\section*{Inferring local oxide thinning from early failures}

An input-output transistor has a gate oxide of thickness $X_0=$ 5 nm and runs at $V=$ 3.3 V. At the isolation edges the oxide is locally thinned. Two tests yield the thinning statistics, with errors.

\subsection*{Model}

A spot thinned by $d$ has the effective thickness $X=X_0-d$. At constant voltage $V$ its life is
\begin{equation}
t_{\mathrm{life}}(X,V)=t_0\exp\!\left(\frac{GX}{V}\right),\qquad G>0 .
\end{equation}
The spots are independent and Poisson distributed. Those thinned by more than $d$ have the density $D_0e^{-d/L}$ per gate area. All chips have the same edge length per gate area, so one $D_0$ serves for all. A chip fails when its first spot fails. Spots with $d\ge X_0$ count as failed by $t_0$.

\subsection*{Problem}

The following data are made up for this exercise and rounded as readings are.

\textbf{Test 1: unthinned oxide.} Structures without isolation edges under the gate have these lives:
\begin{center}
\begin{tabular}{cc}
Stress voltage (V) & Life (s)\\ \hline
$V_a=$ 4.8 & $\tau_a=$ 68000\\
$V_b=$ 5.6 & $\tau_b=$ 370
\end{tabular}
\end{center}
The natural logarithm of each life has a standard error $s=$ 0.05, rounding included. The two errors are independent.

\textbf{Test 2: chips with isolation edges.} Of $n=$ 20000 chips, each with gate area $A=$ 0.1 cm$^2$, these numbers have failed at 3.3 V:
\begin{center}
\begin{tabular}{cc}
Time (s) & Cumulative failures\\ \hline
$t_1=$ 10000 & $k_1=$ 60\\
$t_2=$ 1000000 & $k_2=$ 253
\end{tabular}
\end{center}

Thickness, area, voltages and times are taken as free of error. Find $G$, $t_0$, $L$ and $D_0$ with their standard errors. Then project the failed fraction to $t_3=$ 3 × 10⁸ s at 3.3 V.

\subsection*{Step 1: from thinning to a Weibull slope}

By time $t$, a spot has failed if $t_{\mathrm{life}}\le t$. Solving for the thinning gives
\begin{equation}
d\ge d_c(t)=X_0-\frac{V}{G}\ln\frac{t}{t_0}.
\end{equation}
The mean number of such spots on a chip is $AD_0e^{-d_c/L}$. The Poisson probability of having none is the survival probability $S$. Hence
\begin{equation}
H(t)\equiv-\ln S=AD_0e^{-X_0/L}\left(\frac{t}{t_0}\right)^{b},
\qquad b=\frac{V}{GL}.
\end{equation}
This holds for $t_0\le t<t_m$, where $t_m=t_0e^{GX_0/V}$ is the life of unthinned oxide at the operating voltage. In terms of $t_m$,
\begin{equation}
H(t)=AD_0\left(\frac{t}{t_m}\right)^{b}.
\end{equation}
A plot of $\ln H$ against $\ln t$ is therefore a straight line of slope $b$. The slope measures the product $GL$, so Test 1 is needed to separate $L$ from $G$.

\subsection*{Step 2: the parameters}

For unthinned oxide, $\ln\tau=\ln t_0+GX_0/V$. The two stress lives give
\begin{equation}
G=\frac{\ln(\tau_a/\tau_b)}{X_0(1/V_a-1/V_b)},\qquad
t_0=\tau_a e^{-GX_0/V_a}.
\end{equation}
The results are $G=$ 35.0 V/nm and $t_0=$ 9.6 ps. The life of unthinned oxide at 3.3 V follows as $t_m=$ 1.1 × 10¹² s, which lies beyond $t_1$, $t_2$ and $t_3$.

With $F_i=k_i/n$ and $H_i=-\ln(1-F_i)$, the chip data give $H_1=$ 0.00300 and $H_2=$ 0.0127. Then
\begin{equation}
b=\frac{\ln(H_2/H_1)}{\ell},\qquad \ell=\ln\frac{t_2}{t_1},
\end{equation}
\begin{equation}
L=\frac{V}{Gb},\qquad D_0=\frac{H_2}{A}\left(\frac{t_m}{t_2}\right)^{b}.
\end{equation}
The slope is $b=$ 0.314, the thinning length is $L=$ 0.300 nm, and the defect density is $D_0=$ 9.9 cm$^{-2}$.

\subsection*{Step 3: errors in the counts}

Chips that have failed by $t_1$ are also counted at $t_2$, so the two fractions are correlated. For independent chips,
\begin{equation}
\operatorname{var}F_i=\frac{F_i(1-F_i)}{n},\qquad
\operatorname{cov}(F_1,F_2)=\frac{F_1(1-F_2)}{n}.
\end{equation}
The observed fractions stand in for the probabilities. All errors are carried through to first order. Since $\delta H_i=\delta F_i/(1-F_i)$,
\begin{equation}
\operatorname{var}H_i=v_i=\frac{F_i}{n(1-F_i)},\qquad
\operatorname{cov}(H_1,H_2)=v_1 .
\end{equation}
For $y_i=\ln H_i$ the covariances are
\begin{equation}
C_{11}=\frac{v_1}{H_1^2},\qquad C_{12}=\frac{v_1}{H_1H_2},\qquad
C_{22}=\frac{v_2}{H_2^2}.
\end{equation}
The slope is $b=(y_2-y_1)/\ell$, so its standard error is
\begin{equation}
\sigma_b=\frac{\sqrt{C_{11}+C_{22}-2C_{12}}}{\ell}.
\end{equation}
This gives $\sigma_b=$ 0.025.

\subsection*{Step 4: errors in the parameters}

The formulas for $G$ and $t_0$ are linear in $\ln\tau_a$ and $\ln\tau_b$ once the logarithm of $t_0$ is taken:
\begin{equation}
\sigma_G=\frac{\sqrt2\,s}{X_0(1/V_a-1/V_b)},\qquad
\sigma_{\ln t_0}=s\,\frac{\sqrt{V_a^2+V_b^2}}{V_b-V_a}.
\end{equation}
The two tests are independent. From $\ln L=\ln V-\ln G-\ln b$ it follows that
\begin{equation}
\left(\frac{\sigma_L}{L}\right)^2=
\left(\frac{\sigma_G}{G}\right)^2+\left(\frac{\sigma_b}{b}\right)^2 .
\end{equation}
The relative errors of $G$ and $b$ are 1.4\% and 7.8\%. The chip counts thus contribute more to the error of $L$ than the stress lives do.

For $D_0$, the life $t_m$ must be extrapolated in $1/V$:
\begin{equation}
\ln t_m=w_a\ln\tau_a+w_b\ln\tau_b,\qquad
w_a=\frac{1/V-1/V_b}{1/V_a-1/V_b},\qquad w_b=1-w_a .
\end{equation}
Let $q=\ln(t_m/t_2)/\ell$. Differentiating $\ln D_0=y_2-\ln A+b\ln(t_m/t_2)$ gives
\begin{equation}
\delta\ln D_0=(1+q)\,\delta y_2-q\,\delta y_1+b\,\delta\ln t_m .
\end{equation}
Define the part due to the counts as
\begin{equation}
Q(q)=(1+q)^2C_{22}+q^2C_{11}-2q(1+q)C_{12}.
\end{equation}
Then
\begin{equation}
\sigma_{\ln D_0}^2=Q(q)+b^2s^2\left(w_a^2+w_b^2\right).
\end{equation}
Here $q=$ 3.02: the line through the two chip readings is extended by that many times their logarithmic spacing.

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\ \hline
$G$ & 35.0 V/nm & 0.48 V/nm\\
$t_0$ & 9.6 ps & 0.46 in $\ln t_0$\\
$L$ & 0.300 nm & 0.024 nm\\
$D_0$ & 9.9 cm$^{-2}$ & 0.36 in $\ln D_0$
\end{tabular}
\end{center}

An error in the assigned thickness acts differently. The stress lives fix the product $GX_0$. If the value used for $X_0$ is multiplied by a factor, $G$ is divided by it and $L=V/(Gb)$ is multiplied by it. The values of $t_0$, $t_m$, $b$ and $D_0$ stay the same.

\subsection*{Step 5: projection to service time}

At the same voltage and gate area,
\begin{equation}
H(t_3)=H_2\left(\frac{t_3}{t_2}\right)^b,\qquad
\sigma_{\ln H(t_3)}^2=Q(p),\qquad p=\frac{\ln(t_3/t_2)}{\ell}.
\end{equation}
The stress lives do not enter these expressions; they enter through the condition $t_3<t_m$. With $F=1-e^{-H}$, the error of the failed fraction is
\begin{equation}
\sigma_F=(1-F)\,H\,\sigma_{\ln H}.
\end{equation}
The projected fraction is 7.3\%, with a standard error of 1.1 percentage points.

How much precision does the projection lose beyond the last chip reading? The failed fraction is plotted against time for a gate area of 0.1 cm$^2$ at 3.3 V, with curves one standard error above and below it. The standard error grows from 0.079 percentage points at $t_2$ to 1.1 at $t_3$, while the fraction itself rises from 1.3\% to 7.3\%.

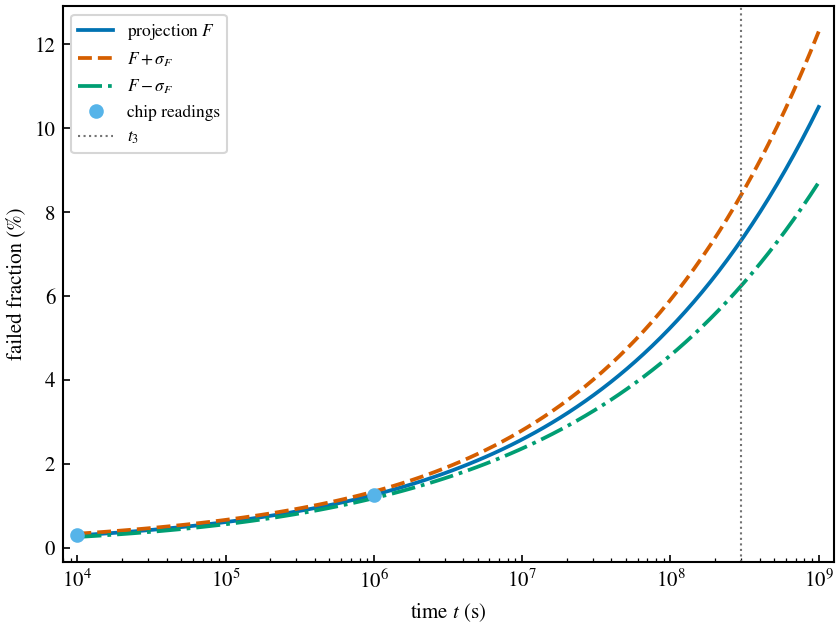

